\section*{Wall energy, critical radius and barrier of a written cylindrical domain}

\subsection*{Problem}

A domain-wall memory cell of the LiNbO$_3$ thin-film kind is modelled as a uniaxial ferroelectric film of thickness $d$ between two planar electrodes. A bit is written as a cylindrical domain of reversed polarisation that runs through the film. For $N=6$ domains of different radius $r_i$ the balance voltage $V_i$ is recorded, at which the domain neither shrinks nor grows. All data are made for the exercise and rounded as data are, so the parameters inferred from them describe the model film and are no statement about LiNbO$_3$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5 & 6 \\
\hline
$r_i$ (nm) & $10$ & $12$ & $15$ & $20$ & $30$ & $60$ \\
$V_i$ (V) & $0.76$ & $0.64$ & $0.56$ & $0.45$ & $0.34$ & $0.26$ \\
\hline
\end{tabular}
\end{center}

Each balance voltage has a Gaussian error with standard deviation $\sigma=10$~mV. The radii have no individual scatter but share a calibration error: each reported radius is the true one times $1+\eta$, where $\eta$ has the standard deviation $\sigma_\eta=2\,\%$. The thickness is $d=(60\pm2)$~nm. Complete reversal of a test capacitor of the same film, of area $A=(100\pm2)~\mu\mathrm{m}^2$, transfers the charge $Q=(140\pm3)$~pC between two states at the same voltage. These errors have zero mean, are mutually independent and are quoted as one standard deviation. They are to be propagated to first order.

The model has five premises, in SI units.
\begin{enumerate}
\item The electrodes are ideal conductors in direct contact with the film at $z=0$ and $z=d$, and edge fields are left out. A source holds the first at the potential $V$ relative to the second. The temperature is constant.
\item The spontaneous polarisation along $z$ is $+P$ inside the domain and $-P$ outside, with $P>0$. The permittivity is the same in both states and has $z$ as a principal axis.
\item The wall is a straight circular cylinder of zero width, with a free energy $s>0$ per area that is independent of radius and voltage. Pinning, elastic energy and conduction along the wall are left out.
\item A built-in bias raises the free energy per volume of the written state above that of the background by $2PV_0/d$, with constant $V_0$.
\item The wall velocity is a constant $M>0$ times the force per wall area. Thermal fluctuations are left out.
\end{enumerate}

\noindent
(a) Derive the critical radius and the barrier of the domain.

\noindent
(b) Infer $V_0$, $P$ and $s$ from the data and test the fit.

\noindent
(c) Derive the standard errors of these parameters.

\noindent
(d) Find the critical radius and the barrier, with their errors, at $V_{\mathrm w}=0.60$~V.

\noindent
(e) Suppose instead that every reported radius exceeds the true one by the same length $\rho$. Find the resulting bias for an assumed $\rho=0.5$~nm, and decide whether the fit would reveal it.

\subsection*{Solution}

\subsubsection*{(a) Critical radius and barrier}

The wall is parallel to the polarisation and carries no bound charge. The interior of the film is therefore free of charge, and the potential that takes constant values on the two electrodes is linear in $z$. The field is $V/d$ along $+z$ for every radius: under premises 1 to 3 there is no stray field, and the dielectric energy does not depend on $r$.

Reversing the area $\pi r^2$ raises the displacement $D_z$ there by $2P$. The source then moves the charge $2P\pi r^2$ onto the electrode at $z=0$ and does the work $2P\pi r^2V$. The bias costs $2P\pi r^2V_0$ and the wall costs $2\pi r d s$. The free energy of cell and source together, measured from the state without a domain, is
\begin{equation}
U(r)=2\pi d s\,r-2\pi d P E\,r^2,\qquad E=\frac{V-V_0}{d}.
\label{eq:U}
\end{equation}
The effective field $E$ favours the domain when it is positive. The outward force per wall area is $-U'(r)/(2\pi r d)$, so premise 5 gives
\begin{equation}
\frac{\mathrm dr}{\mathrm dt}=M\left(2PE-\frac{s}{r}\right).
\label{eq:motion}
\end{equation}
For $E\le0$ every domain shrinks. For $E>0$ the velocity changes sign at the critical radius
\begin{equation}
r_c=\frac{s}{2PE}.
\label{eq:rc}
\end{equation}
Smaller domains shrink and larger ones grow. Since $U''=-4\pi dPE<0$, the balance at $r_c$ is a maximum of $U$, and the model has no stable finite radius. Inserting \eqref{eq:rc} in \eqref{eq:U} gives the wall term $\pi s^2d/(PE)$ and a field term that is negative and half as large. The barrier is thus
\begin{equation}
\Delta U=U(r_c)=\frac{\pi s^2d}{2PE}=\pi s d\,r_c ,
\label{eq:barrier}
\end{equation}
and the whole energy curve can be written as
\begin{equation}
U(r)=\Delta U\left[1-\left(1-\frac{r}{r_c}\right)^2\right].
\label{eq:curve}
\end{equation}

\subsubsection*{(b) Inversion of the data}

At its balance voltage a domain has the critical radius. Solving \eqref{eq:rc} for the voltage gives a straight line in the curvature $x_i=1/r_i$:
\begin{equation}
V_i=V_0+b\,x_i,\qquad b=\frac{sd}{2P}.
\label{eq:line}
\end{equation}
Multiplying $s$ and $P$ by a common factor leaves this line unchanged, so the balance voltages cannot separate the two. The test capacitor supplies the missing relation $Q=2PA$, and hence
\begin{equation}
P=\frac{Q}{2A},\qquad s=\frac{Qb}{Ad}.
\label{eq:Ps}
\end{equation}

The voltage errors are equal and independent, so we minimise $\chi^2=\sum_i e_i^2/\sigma^2$ with the residuals $e_i=V_i-V_0-bx_i$. Setting the derivatives with respect to $V_0$ and $b$ to zero gives $\sum_i e_i=0$ and $\sum_i x_ie_i=0$. With a bar for the mean over the $N$ points and $S_{xx}=\sum_i(x_i-\bar x)^2$, the solution is
\begin{equation}
b=\sum_i w_iV_i,\qquad w_i=\frac{x_i-\bar x}{S_{xx}},\qquad V_0=\bar V-b\,\bar x .
\label{eq:fit}
\end{equation}
The table gives $\bar x=0.05833~\mathrm{nm}^{-1}$, $S_{xx}=0.004861~\mathrm{nm}^{-2}$ and $\bar V=0.5017$~V. Therefore
\begin{equation}
b=6.017~\mathrm{V\,nm},\qquad V_0=0.151~\mathrm V ,
\end{equation}
and \eqref{eq:Ps} yields $P=0.70~\mathrm{C/m^2}$ and $s=0.140~\mathrm{J/m^2}$. As $V_0$ is positive, $E$ is negative at zero applied voltage, and a written domain in the short-circuited model cell shrinks at every radius.

In the order of the table the residuals are $7.6$, $-12.1$, $8.2$, $-1.5$, $-11.2$ and $9.0$~mV, which gives $\chi^2=4.8$. For a linear model with two parameters and independent Gaussian errors, the minimum follows the $\chi^2$ distribution with $N-2=4$ degrees of freedom. Its mean is 4 and its standard deviation is $\sqrt{2(N-2)}=2.8$. The value found lies within one standard deviation of the mean, so the data are consistent with \eqref{eq:line}.

Which voltage holds a domain of a given radius in balance? The plot shows the six recorded voltages against the curvature $x=1/r$, scattered closely about the fitted line of slope $b=6.02$~V\,nm, which extrapolates to $V_0=0.151$~V for a flat wall. By \eqref{eq:motion}, a domain grows at voltages above this line and shrinks at voltages below it.

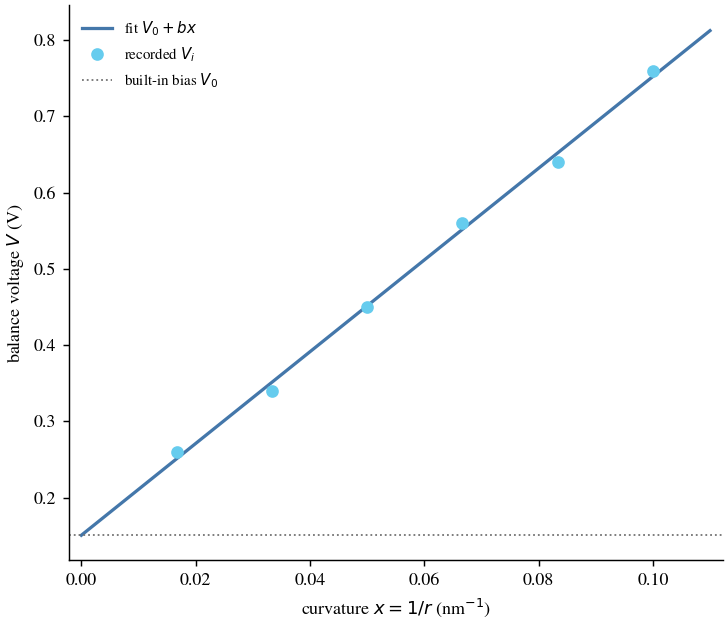

\subsubsection*{(c) Errors of the parameters}

Let $\delta$ denote the error of a quantity, that is, its reported or fitted value minus its true value. The weights in \eqref{eq:fit} satisfy
\begin{equation}
\sum_i w_i=0,\qquad \sum_i w_ix_i=1,\qquad \sum_i w_i^2=\frac{1}{S_{xx}} .
\end{equation}
The voltage errors produce $\delta b=\sum_i w_i\,\delta V_i$ and $\delta\bar V=\sum_i\delta V_i/N$. The covariance of these two is $(\sigma^2/N)\sum_i w_i=0$, and their variances are $\sigma^2/S_{xx}$ and $\sigma^2/N$. With $\delta V_0=\delta\bar V-\bar x\,\delta b$ it follows that
\begin{equation}
\sigma_b^2=\frac{\sigma^2}{S_{xx}},\qquad
\sigma_{V_0}^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{S_{xx}}\right),\qquad
\operatorname{cov}(V_0,b)=-\frac{\sigma^2\bar x}{S_{xx}} .
\label{eq:cov}
\end{equation}
The values are $\sigma_b=0.14$~V\,nm and $\sigma_{V_0}=9.3$~mV, with the correlation coefficient $\operatorname{cov}(V_0,b)/(\sigma_b\sigma_{V_0})=-0.90$.

The calibration error divides every $x_i$ by $1+\eta$. By \eqref{eq:fit} it multiplies $b$ by $1+\eta$ and leaves $V_0$ and the residuals unchanged. It is therefore absent from $\chi^2$ and must be added separately. Keeping $\delta b$ for the part caused by the voltages, we differentiate the logarithms of \eqref{eq:Ps}:
\begin{equation}
\frac{\delta P}{P}=\frac{\delta Q}{Q}-\frac{\delta A}{A},\qquad
\frac{\delta s}{s}=\frac{\delta P}{P}-\frac{\delta d}{d}+\frac{\delta b}{b}+\eta .
\end{equation}
The terms are independent, so their variances add:
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_P}{P}\right)^2&=\left(\frac{\sigma_Q}{Q}\right)^2+\left(\frac{\sigma_A}{A}\right)^2,\\
\left(\frac{\sigma_s}{s}\right)^2&=\left(\frac{\sigma_P}{P}\right)^2+\left(\frac{\sigma_d}{d}\right)^2+\left(\frac{\sigma_b}{b}\right)^2+\sigma_\eta^2 .
\end{aligned}
\label{eq:errs}
\end{equation}
The four contributions to $\sigma_s/s$ are $2.9\,\%$ from the polarisation, $3.3\,\%$ from the thickness, $2.4\,\%$ from the slope and $2.0\,\%$ from the calibration. The thickness contributes most, and the total is $5.4\,\%$. The parameters of the model film are
\begin{equation}
\begin{aligned}
V_0&=(0.151\pm0.009)~\mathrm V,\\
P&=(0.70\pm0.02)~\mathrm{C/m^2},\\
s&=(0.140\pm0.008)~\mathrm{J/m^2}.
\end{aligned}
\end{equation}

\subsubsection*{(d) Critical radius and barrier at the working voltage}

Put $u=V_{\mathrm w}-V_0=0.449$~V, so that $E=u/d=74.9$~kV/cm. The inferred $s$, $P$ and $E$ share data, and their errors are not independent. We therefore insert \eqref{eq:Ps} in \eqref{eq:rc} and \eqref{eq:barrier} before propagating:
\begin{equation}
r_c=\frac{b}{u},\qquad \Delta U=\frac{\pi Q\,b^2}{A\,u}.
\label{eq:direct}
\end{equation}
The thickness cancels from both results, and $Q$ and $A$ cancel from the critical radius. The largest contribution to the error of $s$ thus has no effect on either prediction.

Both results contain the fit in the form $b^n/u$, with $n=1$ for the radius and $n=2$ for the barrier. Since $\delta u=-\delta V_0=-\delta\bar V+\bar x\,\delta b$ and $1/b=1/(u\,r_c)$, the voltage errors give
\begin{equation}
\delta\ln\frac{b^n}{u}=n\frac{\delta b}{b}+\frac{\delta V_0}{u}
=\frac1u\left[\delta\bar V+\left(\frac{n}{r_c}-\bar x\right)\delta b\right].
\label{eq:dlog}
\end{equation}
The two errors in the bracket are uncorrelated, so the relative variance due to the fit is
\begin{equation}
f_n^2=\frac{\sigma^2}{u^2}\left[\frac1N+\frac{(n/r_c-\bar x)^2}{S_{xx}}\right].
\label{eq:fn}
\end{equation}
This gives $f_1=1.0\,\%$ and $f_2=3.0\,\%$. Treating $b$ and $V_0$ as independent would replace $f_2$ by $[(2\sigma_b/b)^2+(\sigma_{V_0}/u)^2]^{1/2}=5.2\,\%$. That overstates the error, because the barrier rises with both parameters while their covariance \eqref{eq:cov} is negative.

The calibration enters as $n\eta$, and the barrier also carries the error of $Q/A=2P$:
\begin{equation}
\left(\frac{\sigma_{r_c}}{r_c}\right)^2=f_1^2+\sigma_\eta^2,\qquad
\left(\frac{\sigma_{\Delta U}}{\Delta U}\right)^2=f_2^2+4\sigma_\eta^2+\left(\frac{\sigma_P}{P}\right)^2 .
\end{equation}
The relative errors are $2.3\,\%$ and $5.8\,\%$, and in each the calibration of the radii is the largest term. The results are
\begin{equation}
r_c=(13.4\pm0.3)~\mathrm{nm},\qquad
\Delta U=(2.21\pm0.13)~\mathrm{keV}.
\end{equation}

This critical radius lies between $r_2$ and $r_3$ and is an interpolation of the data. The barrier is the integral of $U'$ from zero to $r_c$. By \eqref{eq:curve}, the share of it accumulated below the smallest recorded radius is $1-(1-r_1/r_c)^2=94\,\%$. That share rests on premise 3 at radii which the table does not cover, and the quoted error is conditional on this premise.

\subsubsection*{(e) A common offset of the radii}

If the true radii are $r_i-\rho$, the voltages without noise are
\begin{equation}
V_i=V_0+\frac{b}{r_i-\rho}=V_0+b\,x_i+b\rho\,x_i^2+O(\rho^2),
\label{eq:offset}
\end{equation}
where the expansion requires $|\rho|<r_1$. We keep the first order in $\rho$. Split $x_i^2$ into its own least-squares line and a remainder $q_i$:
\begin{equation}
x_i^2=\lambda+\kappa x_i+q_i,\qquad
\kappa=\sum_i w_ix_i^2,\qquad
\lambda=\overline{x^2}-\kappa\bar x .
\label{eq:split}
\end{equation}
As in (b), $\sum_i q_i=\sum_i x_iq_i=0$. The table gives $\kappa=0.117~\mathrm{nm}^{-1}$, $\lambda=-0.00259~\mathrm{nm}^{-2}$ and $S_{qq}=\sum_i q_i^2=2.88 \times 10^{-6}~\mathrm{nm}^{-4}$.

The fit is linear in the voltages. It absorbs $b\rho\kappa$ into the slope and $b\rho\lambda$ into the intercept, and leaves $b\rho q_i$ in the residuals. With \eqref{eq:Ps} and the first equality of \eqref{eq:dlog}, the biases are
\begin{equation}
\frac{\delta s}{s}=\kappa\rho,\qquad
\frac{\delta\Delta U}{\Delta U}=(2\kappa+\lambda r_c)\,\rho .
\end{equation}
For the assumed offset, $s$ comes out too large by $5.8\,\%$ and the barrier by $9.9\,\%$. Each bias exceeds the corresponding standard error found in (c) and (d).

The cross term between $b\rho q_i$ and the noise has zero mean, so the expected $\chi^2$ rises by $(b\rho/\sigma)^2S_{qq}=0.26$. This is smaller than the standard deviation $2.8$ of $\chi^2$, and the test of the fit would not reveal the offset.

To let the data determine the offset, take $\gamma=b\rho$ as a third linear parameter in \eqref{eq:offset}. Because $q_i$ is orthogonal to the constant and to $x_i$, its coefficient is fitted separately, and the straight-line slope $b$ of part (b) estimates the corrected slope $b'$ plus $\kappa\gamma$. Since $\sum_i w_iq_i=0$, the errors of $b$ and $\gamma$ are uncorrelated. Hence
\begin{equation}
\begin{aligned}
\gamma&=\frac{\sum_i q_iV_i}{S_{qq}},&\qquad \sigma_\gamma^2&=\frac{\sigma^2}{S_{qq}},\\
b'&=b-\kappa\gamma,&\qquad \sigma_{b'}^2&=\sigma^2\left(\frac1{S_{xx}}+\frac{\kappa^2}{S_{qq}}\right).
\end{aligned}
\end{equation}
The data give $\gamma=(5.1\pm5.9)~\mathrm{V\,nm^2}$, which is within one standard error of zero, and $b'=(5.4\pm0.7)$~V\,nm. Freeing the offset multiplies the error of the slope by $4.9$. With $b'$ in place of $b$, equations \eqref{eq:Ps} and \eqref{eq:errs} give $s=(0.126\pm0.018)~\mathrm{J/m^2}$ for an unknown offset, against $s=(0.140\pm0.008)~\mathrm{J/m^2}$ when the offset is known to be zero.